# Patch area from a microscope, current from a diode: how do I link them?

> *I know what fraction of my contact is type A. Can I multiply that area by the type-A current density to get the patches' current?*

Only if the patches are wide enough, and the contours let you check.

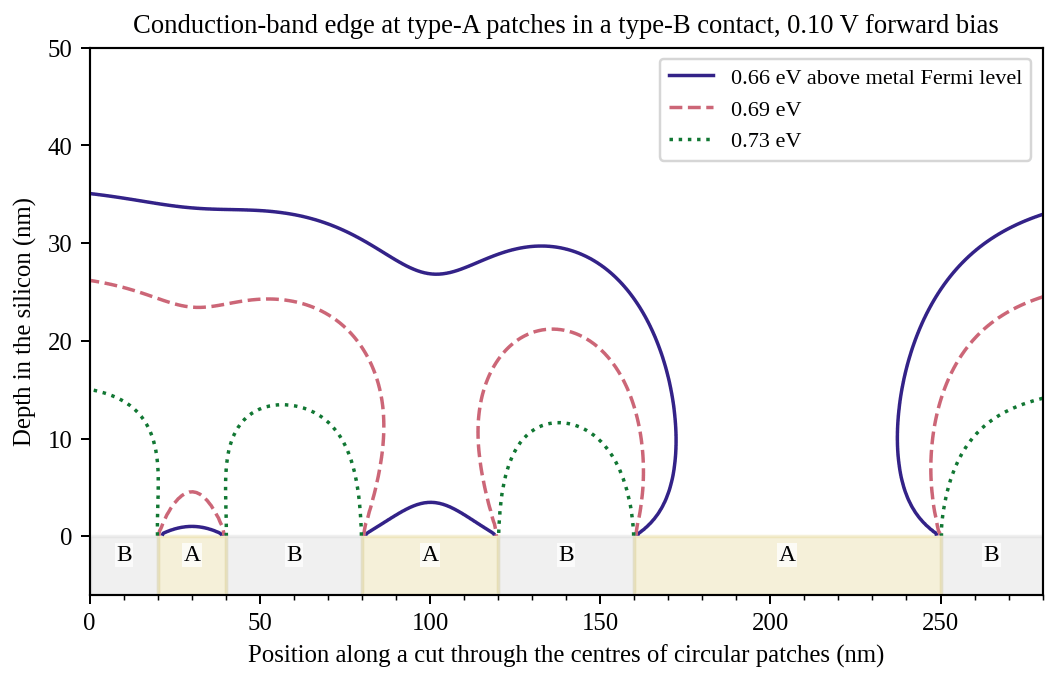

The contact is NiSi₂ on n-type silicon with 10¹⁶ donors per cm³. Type B is the same silicide as type A, turned by 180° about the interface normal. Typical electron barriers are about 0.65 eV for A and 0.79 eV for B. The map is an electrostatic model with circular patches, without image force or tunnelling.

Electrons come down from the top of the plot. Follow them towards the **middle patch**. Between the long solid curve and the small solid arch below it, the band edge is above 0.66 eV, and this band of silicon spans the whole patch. An electron with 0.66 eV is stopped there. The dashed curve, however, leaves a gap, so one with 0.69 eV gets through. The patch's real barrier lies between those two energies, although the metal under it offers 0.65 eV.

Now turn that into current. Thermionic current density varies as $e^{-\phi/kT}$, where $\phi$ is the barrier and $kT=0.02585$ eV at 300 K. At the patch centre, your area rule therefore overestimates the current density by at least

$$e^{(0.66-0.65)/0.02585}\approx1.5,$$

and by at most $e^{0.04/0.02585}\approx4.7$. Towards the rim the barrier is higher still.

Do the same for the **left patch**: find the highest contour energy that is still blocked. You should get 4.7 again, but this time as the *minimum* error.

Over the **right patch**, even the solid curve leaves a passage. Area times current density is a fair start there, though losses at the rim still take about a third.

So sort your micrograph by patch diameter before adding up areas. If your diode has this doping and 0.10 V forward bias, compare your patches with the three widths on the lower axis. Otherwise recalculate the map: heavier doping makes the band edge fall more steeply into the silicon, which opens narrower patches.